Dear colleague,

Your photodiode node, reset through a transistor in weak inversion, climbs logarithmically between two times. The first is set by the initial current, the second by the load and the drain.

**Premises.** The node, at voltage $V$, is the source of an n-channel transistor whose gate and drain are held at $V_G$ and $V_D$ from $t=0$. Voltages are measured from the substrate. I treat charge as continuous, keep the capacitance $C$, temperature $T$ and slope factor $n$ constant, and assume throughout the weak-inversion law

$$I=I_*e^{V_G/(nU_T)}\left(e^{-V/U_T}-e^{-V_D/U_T}\right),\qquad U_T=\frac{kT}{q}.$$

Here $k$ is Boltzmann's constant, $q$ the elementary charge and $I_*$ a constant of the transistor. Call $I_0$ the forward term at $V_0=V(0)$. The reverse term has the constant magnitude $I_R=I_0e^{-(V_D-V_0)/U_T}$. A constant load $I_L\ge0$, photocurrent plus leakage, discharges the node, so that

$$C\frac{dV}{dt}=I_0e^{-(V-V_0)/U_T}-(I_R+I_L).$$

**Dimensions.** The six quantities $V-V_0$, $t$, $C$, $U_T$, $I_0$ and $I_R+I_L$ involve three independent dimensions: voltage, current and time. They form three groups,

$$u=\frac{V-V_0}{U_T},\qquad s=\frac{t}{\tau},\qquad \varepsilon=\frac{I_R+I_L}{I_0},\qquad\text{with}\quad\tau=\frac{CU_T}{I_0}.$$

I take $\varepsilon<1$, so the node rises. The equation becomes $du/ds=e^{-u}-\varepsilon$, which is linear in $e^u$: $d(e^u)/ds=1-\varepsilon e^u$. With $u(0)=0$,

$$e^u=e^{-\varepsilon s}+\frac{1-e^{-\varepsilon s}}{\varepsilon}.\qquad(1)$$

For $\varepsilon\to0$ we have $I_0=I(0)$ and

$$V(t)=V_0+U_T\ln(1+t/\tau),\qquad(2)$$

which has no steady level.

**Short and long pulses.** For $s\ll1$, equation (2) gives a ramp,

$$V-V_0=\frac{I_0t}{C}\left(1-\frac{s}{2}+\dots\right).$$

For $s\gg1$, use $\ln(1+s)=\ln s+1/s+\dots$ and insert the definition of $I_0$:

$$V=\frac{V_G}{n}+U_T\ln\frac{I_*t}{CU_T}+U_T\frac{\tau}{t}+\dots$$

The starting voltage has dropped out of the leading terms. The gate shifts the curve, and each decade of time adds $U_T\ln10$. The current $I_0/(1+s)$ approaches

$$I_\times=\frac{CU_T}{t},$$

which contains no transistor parameter.

The crossover $s=1$ lies at $I_0=I_\times$, or equivalently at $C_\times=I_0t/U_T$. Since $s\propto I_0t/(CT)$, a large capacitance or, at fixed $I_0$, a high temperature favours the ramp. A large initial current or a long pulse favours the logarithm.

**The end of the logarithm.** For $\varepsilon>0$, equation (1) contains a second time,

$$t_c=\frac{\tau}{\varepsilon}=\frac{CU_T}{I_R+I_L}.$$

For $t\ll t_c$, expansion gives $e^u=1+s-\varepsilon s(1+s/2)+\dots$, hence

$$u=\ln(1+s)-\varepsilon s\,\frac{1+s/2}{1+s}+\dots\qquad(3)$$

At large $s$ the voltage correction is $-U_Tt/(2t_c)$. The logarithmic window $\tau\ll t\ll t_c$ can be written

$$I_R+I_L\ll I_\times\ll I_0,$$

and its two crossovers are $\log_{10}(1/\varepsilon)$ decades apart. Without a load, your pulse meets the second crossover when the drain headroom $V_D-V_0$ is reduced to $U_T\ln s$.

For $t\gg t_c$, equation (1) gives exponential settling,

$$V=V_\infty-U_T(1-\varepsilon)e^{-t/t_c}+\dots,\qquad V_\infty=V_D-U_T\ln\left(1+\frac{I_L}{I_R}\right).$$

The final level has two regimes, which cross at $I_L=I_R$:

$$V_\infty=V_D-U_T\frac{I_L}{I_R}+\dots\qquad(I_L\ll I_R),$$

$$V_\infty=\frac{V_G}{n}+U_T\ln\frac{I_*}{I_L}-U_T\frac{I_R}{I_L}+\dots\qquad(I_L\gg I_R).$$

An unloaded node thus ends at the drain voltage, whatever the gate voltage. When the gate does enter the final level, the load enters with it.

**Small and large previous signals.** Return to $\varepsilon=0$ and let a previous exposure lower the starting voltage by $\delta$, still within weak inversion. This multiplies $I_0$ by $e^{\delta/U_T}$. With $s$ kept at its unexposed value, equation (2) shows that the pulse ends lower by

$$r=U_T\ln\frac{1+s}{s+e^{-\delta/U_T}}.$$

For $\delta\ll U_T$ the residue is proportional to the signal at leading order,

$$r=\frac{\delta}{1+s}\left[1-\frac{s}{1+s}\,\frac{\delta}{2U_T}+\dots\right].$$

For $e^{-\delta/U_T}\ll s$ it saturates from below,

$$r=U_T\ln\left(1+\frac1s\right)-\frac{U_T}{s}e^{-\delta/U_T}+\dots$$

The leading terms meet at $\delta_\times=U_T(1+s)\ln(1+1/s)$, which tends to $U_T$ for long pulses.

**Your numbers.** Take your 5 fF node and 1 µs pulse at 300 K. Then $U_T$ is 25.9 mV, the conversion gain $q/C$ is 32.0 µV per electron, and $I_\times$ is 129 pA. A decade of time in the logarithmic window adds 59.5 mV, or 1860 electrons.

The remaining numbers belong to a model with assumed values: 10 nA for $I_0$, 1 pA for $I_L$ and 0.5 V for the headroom. They give 12.9 ns for $\tau$ and 129 µs for $t_c$, which are 4.0 decades apart. The reverse current is 3.98 × 10⁻¹⁷ A, below the load, so the load ends the logarithm.

Time runs on a logarithmic axis in the plot of the rise $V-V_0$, with $C$, $T$, $I_0$, $I_L$ and the headroom held at these values. The full solution (1) and its limit (2) pass together from the ramp into the logarithm near $\tau$, at 12.9 ns, and then gain about 59.5 mV per decade. They part near $t_c$, at 129 µs, where (1) bends over to settle at a rise of 238 mV while (2) keeps climbing.

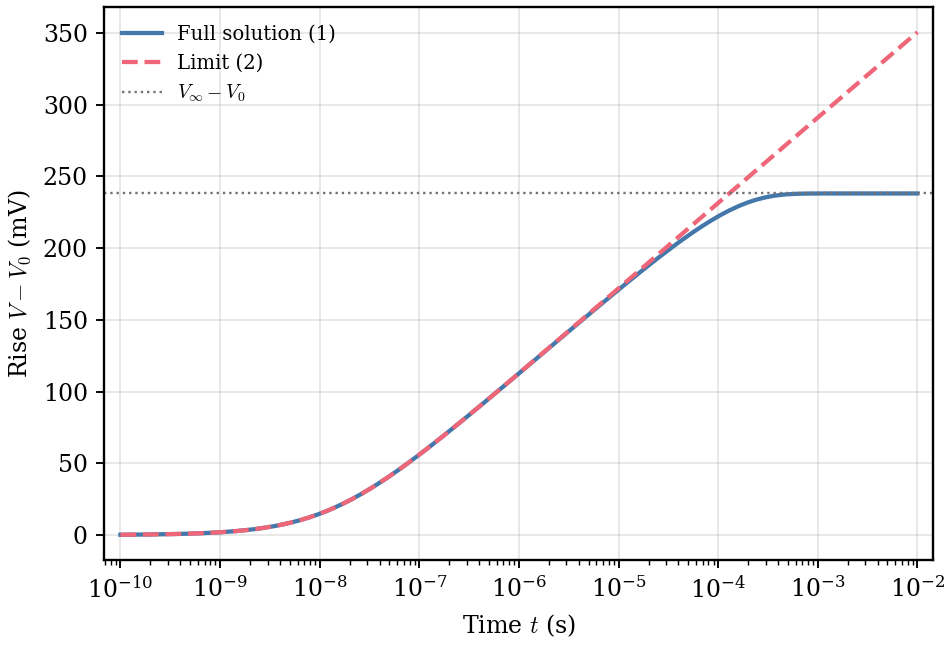

| Time | Rise from (2), mV | Rise from (1), mV |
|---|---|---|
| 1 ns | 1.93 | 1.93 |
| 100 ns | 56.03 | 56.02 |
| 1 µs | 112.75 | 112.65 |
| 100 µs | 231.47 | 222.11 |
| 10 ms | 350.52 | 238.10 |

Your pulse has $s$ equal to 77.4 and lies inside the window. The correction in (3) lowers its end point by 0.101 mV, and the node stops 125 mV short of $V_\infty$. You would reach the ramp crossover by raising $C$ to 387 fF. You would reach the settling crossover by raising $I_R+I_L$ to $I_\times$ or, without a load, by cutting the headroom to 112 mV.

In the limit $\varepsilon=0$, this pulse leaves 1.28% of a small previous signal on the node. The residue crosses over to saturation at a signal of 26.0 mV and is bounded by 0.332 mV, or 10.4 electrons.